Dear colleague,

The lower bound on the Antoniewicz desorption probability assumes that the excited state has the same lifetime at every distance from the surface. Here I let the lifetime shorten as the molecule moves inward, derive the first correction, and evaluate it for a model of NH₃ on Cu(111).

**The premises**

Treat the molecule as a classical point of mass $m$ moving along the normal of a rigid surface. Let $x$ be its displacement from the ground-state minimum, counted positive *toward* the surface. The ground state is the Morse well

$$V(x)=D\left(e^{2ax}-2e^{ax}\right),$$

with depth $D$ and range parameter $a$; the free molecule at rest ($x\to-\infty$) has zero energy. In the excited state a constant force $F>0$ pulls toward the surface. A single excitation at $t=0$ finds the molecule at rest at $x=0$. Neither the excitation nor the quench back to the ground state changes its position or momentum, and there is no friction. By $P$ I mean the probability of escape per excitation.

While excited, the molecule has the shift $x=Ft^2/2m$ and the kinetic energy $Fx$. A quench at $x$ leaves it in the ground state with the energy

$$E(x)=Fx+V(x).$$

This starts at $E(0)=-D$ and rises steadily, since $E'(x)=F+2aDe^{ax}(e^{ax}-1)$ is positive for $x\ge0$. At $x_0=\ln 2/a$ the Morse term vanishes, so $E(x_0)=Fx_0>0$. Hence $E$ has a single positive zero $x_c$, and $x_c<x_0$.

A molecule quenched before $x_c$ stays bound. One quenched beyond $x_c$ rebounds from the repulsive wall and leaves with the kinetic energy $E(x)$. An inward shift of at least $\ln 2/a$ therefore suffices for escape, whatever the depth of the well. The two shifts are reached at the times

$$t_c=\sqrt{\frac{2mx_c}{F}}\;<\;t_0=\sqrt{\frac{2m\ln 2}{aF}}.$$

**Where the constant lifetime enters**

Let the quench occur at a rate $\Gamma(x)>0$. The probability that the molecule is still excited at time $t$ is

$$S(t)=\exp\left[-\int_0^t\Gamma\big(x(t')\big)\,dt'\right].$$

Provided $S$ tends to zero at long times, the sum over all quenches later than $t_c$ gives

$$P=\int_{t_c}^{\infty}\Gamma S\,dt=S(t_c)>S(t_0).\tag{1}$$

The assumption enters at the next step. With $\Gamma=1/T$ for a constant lifetime $T$, equation (1) becomes

$$P>B_0=\exp\left(-\frac{t_0}{T}\right)=\exp\left(-\frac1T\sqrt{\frac{2m\ln 2}{aF}}\right).\tag{2}$$

The shifts $x_c$ and $x_0$, their times and the inequality (1) were obtained without it. To drop the assumption we thus have to recompute $S$ and can keep the rest.

**The first correction**

Take a rate that grows toward the surface,

$$\Gamma(x)=\frac{e^{\kappa x}}{T},\qquad\kappa\ge0,$$

so that $T$ now means the lifetime at the ground-state minimum. If the molecule reaches $x$ at time $t$, its shift at the earlier time $t'=ut$ is $xu^2$. Therefore $-\ln S=(t/T)\,G(\kappa x)$, where

$$G(s)=\int_0^1e^{su^2}du=\sum_{n=0}^{\infty}\frac{s^n}{n!\,(2n+1)}=1+\frac s3+\frac{s^2}{10}+\dots$$

With $s_c=\kappa x_c$ and $s_0=\kappa x_0$, equation (1) reads

$$P=\exp\left[-\frac{t_c}{T}G(s_c)\right]>B=\exp\left[-\frac{t_0}{T}G(s_0)\right].\tag{3}$$

Keeping the term linear in $\kappa$ turns the new bound $B$ into

$$B_1=\exp\left[-\frac{t_0}{T}\left(1+\frac{\kappa\ln 2}{3a}\right)\right].\tag{4}$$

This is the first correction. The factor $1/3$ arises because the time average of the shift over the flight to $x_0$ is $x_0/3$. The exponent changes by the fraction $s_0/3$, but the bound itself is multiplied by $\exp(-s_0t_0/3T)$. Thus $B_0$ stays close to $B$ if both $s_0\ll1$ and $s_0t_0/3T\ll1$.

The remainder $R(s)=G(s)-1-s/3$ can be bracketed. All its terms are positive, and $1/(2n+1)\le1/5$ for $n\ge2$, so for $s>0$

$$\frac{s^2}{10}<R(s)<\frac{e^s-1-s}{5}.\tag{5}$$

Since $R$ is positive, $B_1$ exceeds $B$, and (3) does not guarantee that $B_1$ lies below $P$. If you want a guaranteed bound in elementary functions, add the upper limit in (5), taken at $s_0$, to the round bracket of (4).

**Its size for a model of NH₃ on Cu(111)**

I take the mass of NH₃, $m=$ 17.03 amu. The other parameters are assumed: $D=$ 0.6 eV, $a=$ 1.3 Å⁻¹, $F=$ 1 eV/Å, $T=$ 5 fs and $\kappa=$ 1 Å⁻¹. The numbers that follow belong to this model and are not measured properties of NH₃ on copper.

The sufficient shift is $x_0=$ 0.533 Å, reached at $t_0=$ 43.4 fs. Solving $E(x_c)=0$ gives $x_c=$ 0.370 Å and $t_c=$ 36.2 fs. The exponent in (2) is $t_0/T=$ 8.68, so $B_0=$ 1.70 × 10⁻⁴.

With $s_0=$ 0.533, the first correction raises that exponent by 17.8 %, that is by 1.54, and multiplies the bound by 0.214. The remainder is $R(s_0)=$ 0.0324, between the limits 0.0284 and 0.0342 from (5). Including it gives $B/B_0=$ 0.161. The linear term thus supplies 85 % of the whole change in the logarithm of the bound.

The table adds the constant lifetime and two further assumed values of $\kappa$.

| $\kappa$ (Å⁻¹) | First order, $B_1$ | Bound, $B$ | Probability, $P$ | $P/B_0$ |
|---|---|---|---|---|
| 0 | 1.70 × 10⁻⁴ | 1.70 × 10⁻⁴ | 7.23 × 10⁻⁴ | 4.24 |
| 0.5 | 7.89 × 10⁻⁵ | 7.38 × 10⁻⁵ | 4.51 × 10⁻⁴ | 2.64 |
| 1 | 3.65 × 10⁻⁵ | 2.75 × 10⁻⁵ | 2.66 × 10⁻⁴ | 1.56 |
| 2 | 7.80 × 10⁻⁶ | 2.13 × 10⁻⁶ | 7.51 × 10⁻⁵ | 0.441 |

In the last row $P$ lies below $B_0$, so there (2) is no longer a lower bound.

**When the old bound survives**

The margin in (2) comes from the kinetic energy $Fx$, which makes $x_c$ smaller than $x_0$. The faster quench uses up this margin. Comparing (2) with (3), $P\ge B_0$ holds if and only if

$$G(\kappa x_c)\le\frac{t_0}{t_c}=\sqrt{\frac{x_0}{x_c}}.$$

Since $G$ rises from 1 without limit, equality defines a single critical value $\kappa^*$, which depends on neither $m$ nor $T$. To first order it is

$$\kappa^*_1=\frac{3}{x_c}\left(\sqrt{\frac{x_0}{x_c}}-1\right),$$

an overestimate because $R>0$. The model gives $\kappa^*_1=$ 1.62 Å⁻¹ and $\kappa^*=$ 1.38 Å⁻¹. The old bound thus fails once the quench rate grows by more than a factor of 1.67 between the minimum and $x_c$.

The comparison of (2) with (3) is drawn below, where $P$, $B$ and $B_1$ are plotted against $\kappa$ for NH₃ with $D=$ 0.6 eV, $a=$ 1.3 Å⁻¹, $F=$ 1 eV/Å and $T=$ 5 fs. The probability starts a factor of 4.24 above the old bound $B_0$ and falls through it at $\kappa^*$, whereas the new bound $B$ stays below $P$ throughout. The first-order form $B_1$ follows $B$ at small $\kappa$ and lies increasingly above it as $\kappa$ grows.

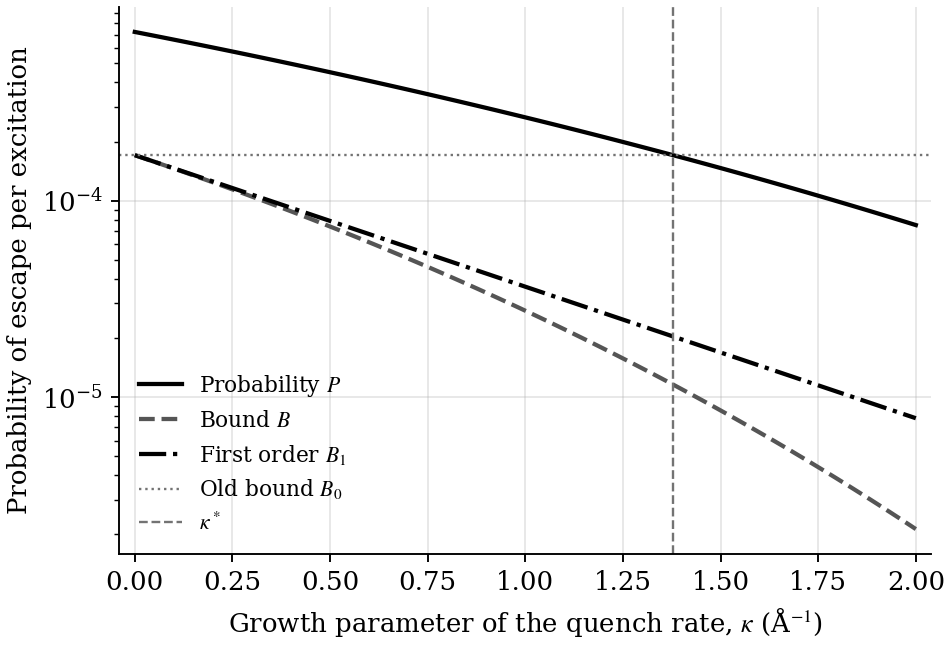

**What your measurements can separate**

Suppose that an isotopic substitution changes $m$ and leaves the potentials and $\Gamma(x)$ as they are. Because $x_c$ does not contain $m$, equation (3) gives $\ln P\propto\sqrt m$ for every $\kappa$. For ND₃, of mass 20.05 amu, the model yields $P(\mathrm{NH_3})/P(\mathrm{ND_3})=$ 2.01. A constant lifetime $T/G(s_c)=$ 4.39 fs reproduces both probabilities, so such a pair of yields cannot separate $\kappa$ from $T$.

The distribution $f(\varepsilon)$ of the kinetic energy of the desorbed molecules, normalised to one, can separate them. A quench within $dt$ just after $t_c$ has the probability $\Gamma(x_c)P\,dt$. The speed there is $2x_c/t_c$, so these quenches fill the energy interval $d\varepsilon=E'(x_c)(2x_c/t_c)\,dt$ above zero. Hence $f(0)=\Gamma(x_c)\,t_c/[2x_cE'(x_c)]$, which is 5.52 eV⁻¹ in the model. Dividing by $-\ln P$ from (3) removes $T$ and $m$:

$$\frac{2x_cE'(x_c)\,f(0)}{-\ln P}=\frac{e^{s_c}}{G(s_c)}=1+\frac23\kappa x_c+\dots$$

This ratio is 1 for a constant lifetime and 1.27 for the model with $\kappa=$ 1 Å⁻¹. Its reciprocal, $\int_0^1e^{-s_c(1-u^2)}du$, falls steadily with $s_c$. If you know $D$, $a$ and $F$, then $P$ and $f(0)$ together fix $\kappa$, and equation (3) then gives $T$ and the corrected bound.